Limits and scaling of the cut-bond transmission

1. The cut-bond formula

Consider independent electrons in a stack of atomic planes, with one orbital per plane and spin and with hopping between neighbouring planes. The stack is periodic along the planes, its magnetizations are collinear, and spin is conserved. Each spin and transverse wavevector k∥ then labels a separate chain. At zero temperature and in linear response a chain has the conductance (q²/h)T, where q is the elementary charge and T is the transmission at the Fermi energy E.

Cut the bond between planes 0 and 1, whose matrix element is −t. The orbital phases of a chain can be chosen to make every hopping real, so we take t > 0; for another choice, read |t| for t. Let gL and gR be the diagonal elements of the retarded Green function (E + i0 − H)⁻¹ on the end planes of the two severed halves. Each obeys Im g = −πρ ≤ 0, with ρ the local density of states.

By Dyson's equation, the Green function G of the joined chain on these two planes is the inverse of the 2 × 2 matrix with diagonal elements 1/gL, 1/gR and off-diagonal elements t:

G₀₀ = gL/D,  G₁₁ = gR/D,  G₀₁ = G₁₀ = −t gL gR/D,  D = 1 − t² gL gR.

The Landauer transmission is ΓL ΓR |G₀₁|², where each half supplies the level width Γ = 2 Im(1/g) = −2 Im g/|g|². Hence

T = 4t² Im gL Im gR / |1 − t² gL gR|².  (1)

The Kubo conductance is πħ Tr[I δ(E − H) I δ(E − H)], with δ(E − H) = −Im G/π and the bond current I = (iqt/ħ)(|0⟩⟨1| − |1⟩⟨0|), whose overall sign drops out. The trace gives T = 4t² det(Im G). Since Im G = −G Im(G⁻¹) G†, the determinant equals |det G|² Im(1/gL) Im(1/gR) = Im gL Im gR/|D|². The Kubo formula therefore gives (1) as well.

2. Weak and strong bonds

Equation (1) contains an energy t and two complex inverse energies. Write g = |g| exp(−iθ) with 0 < θ < π. The three magnitudes combine into one dimensionless coupling, x = t²|gL gR|, and with Θ = θL + θR,

T = 4x sin θL sin θR / (1 − 2x cos Θ + x²).  (2)

This expression is unchanged by x → 1/x. Expanding the denominator gives

T = 4x sin θL sin θR [1 + 2x cos Θ + O(x²)] for x ≪ 1,
T = (4/x) sin θL sin θR [1 + (2/x) cos Θ + O(x⁻²)] for x ≫ 1.  (3)

The leading weak-bond term is the golden-rule product 4π²t²ρLρR. Its first correction depends on the real parts of the surface functions as well as on the densities of states. For a strong bond the transmission falls as t⁻². The crossover is at x = 1, where T takes its largest value at fixed phases,

Tmax = 1 − sin²[(θL − θR)/2] / sin²(Θ/2).

Thus T ≤ 1, and full transmission requires both x = 1 and θL = θR.

3. A barrier as a single bond

Let the orbital represent the Δ1 channel of Fe/MgO/Fe. Place N ≥ 1 barrier planes of on-site energy U between two semi-infinite electrodes, whose on-site energy ε depends on the spin relative to the local magnetization. The hopping is −w inside each of the three regions and −t across both interfaces, and the plane spacing is d. Until Section 6 we set k∥ = 0.

The barrier height Φ = U − 2w − E > 0 is the distance from E up to the bottom of the barrier band. The filling μ = E − ε + 2w is the distance from the bottom of an electrode band up to E. Measuring energies in units of w leaves the parameters N, η, κ and one k for each electrode:

η = t²/w²,  cosh κ = 1 + Φ/(2w),  cos k = 1 − μ/(2w).  (4)

Here κ is the decay exponent per plane and k is the phase per plane, with 0 < k < π for 0 < μ < 4w.

The surface function of an electrode satisfies g = 1/(E − ε − w²g), whose retarded root is g = −exp(ik)/w. Define y = η exp(ik), with values yL and yR for the two electrodes. Attaching barrier planes one at a time to the left electrode changes the quantity y(n) = −wg on the last plane according to y(n + 1) = 1/[2 cosh κ − y(n)], starting from y(0) = yL. With s(n) = sinh nκ, induction gives

y(N) = [s(N) − yL s(N − 1)] / [s(N + 1) − yL s(N)].

Now cut the right interface bond, so that t² gL gR = y(N) yR. Using s(N)² − s(N − 1)s(N + 1) = sinh²κ in (1), we obtain

T = 4 sinh²κ Im yL Im yR / |s(N + 1) − (yL + yR)s(N) + yL yR s(N − 1)|².  (5)

Collecting the growing and decaying exponentials turns this into

T = 4λ Im rL Im rR / |1 − λ rL rR|²,  (6)

with λ = exp(−2Nκ) and r = (1 − y e^κ)/(e^κ − y). Equation (6) has the form of (1). The whole barrier acts as one bond with coupling x = λ|rL rR|, and the limits of Section 2 apply to it. Each interface enters through

F = −2 Im r = 2 sinh κ sin k/(C − cos k),
|r|² = [cosh(κ + ln η) − cos k]/(C − cos k),  (7)

where C = cosh(κ − ln η).

4. Barrier thickness and height

For a thick barrier, x ≪ 1, the first line of (3) becomes

T = FL FR λ [1 + 2λ Re(rL rR) + O(x²)].  (8)

The leading term is a product of two interface factors and an exponential in the thickness. If η ≤ 1, then |r| ≤ 1 and x < 1 at every thickness. For η = 1 we have |r| = 1 and x = λ, so the thick regime is N ≫ 1/(2κ).

To reach the opposite regime, take η = 1 and equal electrodes. Equation (5) reduces to

1/T − 1 = [(cosh κ − cos k) sinh Nκ / (sin k sinh κ)]².  (9)

Expansion at small κ gives

1/T − 1 = N² tan²(k/2) [1 + κ²(N² − 1)/3 + κ²/(1 − cos k) + O(κ⁴)].

For κ ≪ 1/N and κ ≪ k, the quantity 1/T − 1 therefore grows quadratically with thickness. The factor sinh Nκ in (9) places the change to exponential growth at Nκ of order one.

The height enters through sinh(κ/2) = √(Φ/4w), which follows from (4). Its crossover is at Φ = 4w, the band width, and the two limits are

κ = √(Φ/w) [1 − Φ/(24w) + O(Φ²/w²)] for Φ ≪ 4w,
κ = ln(Φ/w) + 2w/Φ + O(w²/Φ²) for Φ ≫ 4w.  (10)

The first leading term equals d√(2mΦ)/ħ, the continuum exponent for the band-edge mass m = ħ²/(2wd²). Inserting the second line in (7) and (8), at fixed N, η and k, gives a power law in the height:

T = 4η² sin kL sin kR (w/Φ)^(2N) [1 + (2w/Φ)(η cos kL + η cos kR − 2N) + O(w²/Φ²)].

5. Interface coupling, filling and magnetoresistance

Throughout this section x ≪ 1, so the dependence on η and k is carried by F. With z = η exp(−κ), equation (7) reads

F = 4z sinh κ sin k / (1 − 2z cos k + z²).

A weak interface bond gives F = 4z sinh κ sin k [1 + 2z cos k + O(z²)], and a strong one gives the same expression with 1/z in place of z. The crossover is at η = e^κ, where F reaches its maximum over η, 2 sinh κ cot(k/2).

For η ≠ e^κ we have C > 1. Near the bottom of the electrode band, and near its top with p = π − k,

F = [2k sinh κ/(C − 1)] [1 − k²/6 − k²/(2(C − 1)) + O(k⁴)],
F = [2p sinh κ/(C + 1)] [1 − p²/6 + p²/(2(C + 1)) + O(p⁴)].

Since k tends to √(μ/w), the interface factor vanishes as √μ when the band empties. Between the edges it peaks at cos k = 1/C, with the value 2 sinh κ/√(C² − 1), which is 2 for η = 1.

Let the two electrodes be alike, with majority and minority fillings μ↑ and μ↓. Parallel magnetizations transmit TP = T↑↑ + T↓↓, and antiparallel ones transmit TAP = 2T↑↓, where the arrows name the bands on the two sides. Define the magnetoresistance at k∥ = 0 as TMR = (TP − TAP)/TAP. The exponential cancels in the leading term of (8), leaving

TMR = (F↑ − F↓)²/(2F↑F↓) = cosh ℓ − 1,  ℓ = ln(F↑/F↓),  (11)

with thickness corrections of order λ. For weak spin contrast, TMR = (ℓ²/2)[1 + ℓ²/12 + O(ℓ⁴)]. For strong contrast, TMR = F↑/(2F↓) − 1 + O(F↓/F↑). We take TMR = 1 as the crossover, reached at F↑/F↓ = 2 + √3.

As the minority band empties, the magnetoresistance diverges as 1/√μ↓. For μ↓ < 0 the surface function of that band is real. Equation (1), cut at the interface next to it, then gives T↑↓ = 0 at every thickness.

6. The sum over transverse wavevectors

Assume that every plane has the same in-plane energy ξ = ħ²k∥²/(2m) = wd²k∥². A nonzero k∥ then replaces Φ by Φ + ξ and μ by μ − ξ. Take η = 1, equal electrodes and one spin. Because d²k∥/(2π)² becomes dξ/(4πwd²) after the angular integration, the resistance R of an area A obeys

1/(RA) = (q²/h) T(0) W/(4πwd²),  W = ∫ dξ T(ξ)/T(0),  (12)

with the integral running from 0 to μ. The scale of RA is hd²/q², and W is the window of in-plane energies that conducts.

The difference cosh κ − cos k does not depend on ξ. For a thick barrier, (7) and (8) therefore give T(ξ) ∝ sinh²κ sin²k exp(−2Nκ), with κ and k evaluated at ξ.

For large N, change the variable by dξ = 2w sinh κ dκ and use d(cos k)/dκ = sinh κ. Repeated integration by parts gives

W = (w sinh κ/N) [1 + b/N + O(N⁻²)],  b = (3/2) coth κ − cos k sinh κ/sin²k,  (13)

where κ and k now take their values at ξ = 0.

For small μ, write sin²k = (μ − ξ)(4w − μ + ξ)/(4w²) and expand the factors other than μ − ξ to first order. Then T(ξ)/T(0) = (1 − ξ/μ)(1 − βξ + …), and

W = (μ/2) [1 − βμ/3 + O(μ²)],  β = (N − coth κ)/(w sinh κ) − 1/(4w).  (14)

The leading terms of (13) and (14) are equal at

N* = 2w sinh κ/μ.

For 1/(2κ) ≪ N ≪ N*, the electrode filling sets the window and RA scales as exp(2Nκ). For μ ≤ 2w and N much larger than both N* and 1/κ, the barrier confines the current to a Gaussian in k∥ of width √(sinh κ/N)/d, and RA scales as N exp(2Nκ).

7. Numbers for the Δ1 model

The compiled band gap of MgO is 7.83 eV (Miglio 2020). We assume that E lies at midgap, so that Φ = 3.915 eV. We also assume w = 2 eV, d = 0.2 nm, η = 1 and μ↑ = 1 eV. All results below rest on these assumed parameters and belong to the model.

The band-edge mass is 0.476 electron masses. The ratio Φ/(4w) = 0.489 lies below the height crossover. Equation (4) gives κ = 1.305, against 1.399 from the continuum term of (10) and 1.285 with its first correction. Each added plane divides λ by 13.6.

The majority interface factor is F↑ = 1.84. The assumed coupling lies below its crossover at η = 3.69, and the assumed filling lies below the maximum of F at μ = 1.98 eV.

Since 1/(2κ) = 0.383, a single plane is already on the thick side. At N = 1, equation (9) differs from the leading term of (8) by −9.66 %, and the first correction predicts −10.2 %. At N = 3 the two figures are −0.0550 % and −0.0550 %.

Assume first that the minority band is empty, μ↓ < 0. The antiparallel conductance then vanishes at every k∥, and the majority band carries the parallel current. Numerical integration of (9) in (12) gives:

N = 3:  T(0) = 0.00135,  W = 0.442 eV,  RA = 43.6 Ω µm²
N = 5:  T(0) = 7.29 × 10⁻⁶,  W = 0.373 eV,  RA = 9530 Ω µm²
N = 10:  T(0) = 1.57 × 10⁻¹¹,  W = 0.260 eV,  RA = 6.33 × 10⁹ Ω µm²
N = 20:  T(0) = 7.34 × 10⁻²³,  W = 0.154 eV,  RA = 2.29 × 10²¹ Ω µm²

The transverse crossover is at N* = 6.83, a thickness of 1.37 nm, so these cases span both regimes. The small-filling form (14) gives W = 0.431 eV at N = 3, and the large-thickness form (13) gives W = 0.161 eV at N = 20.

A broad bend around N* separates the two regimes in the plot of W against N, drawn with N as a continuous variable for the majority band at μ = 1 eV, Φ = 3.915 eV, w = 2 eV and η = 1. For a few planes the window stays near μ/2 = 0.50 eV, set by the electrode filling, while for thick barriers it approaches w sinh κ/N from below. At N*, where these two leading terms cross, both overestimate the full integral.

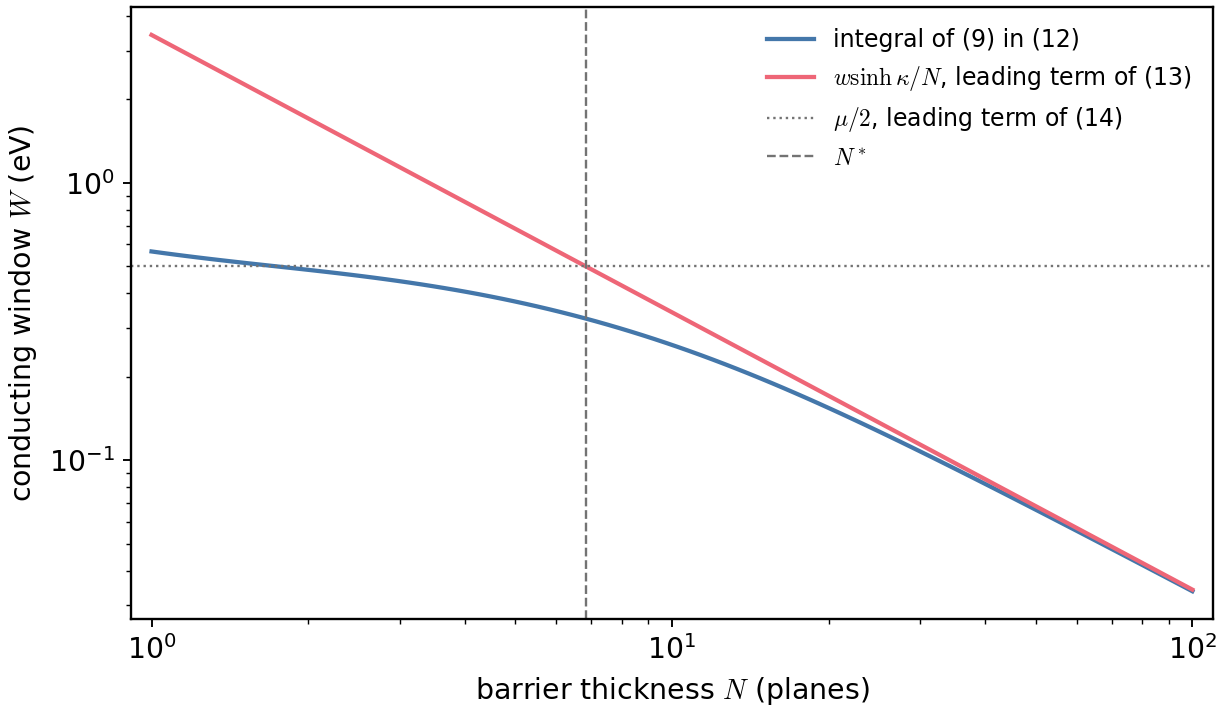

Now let the minority band be slightly occupied. For assumed fillings μ↓ of 0.1, 0.01 and 0.001 eV, equation (11) gives TMR = 0.421, 2.80 and 10.8 at k∥ = 0. The crossover TMR = 1 lies at μ↓ = 0.0409 eV. Within the range 0 < μ↓ < μ↑, a thick-barrier magnetoresistance above unity at k∥ = 0 thus requires, for these parameters, a minority filling below a tenth of the majority filling.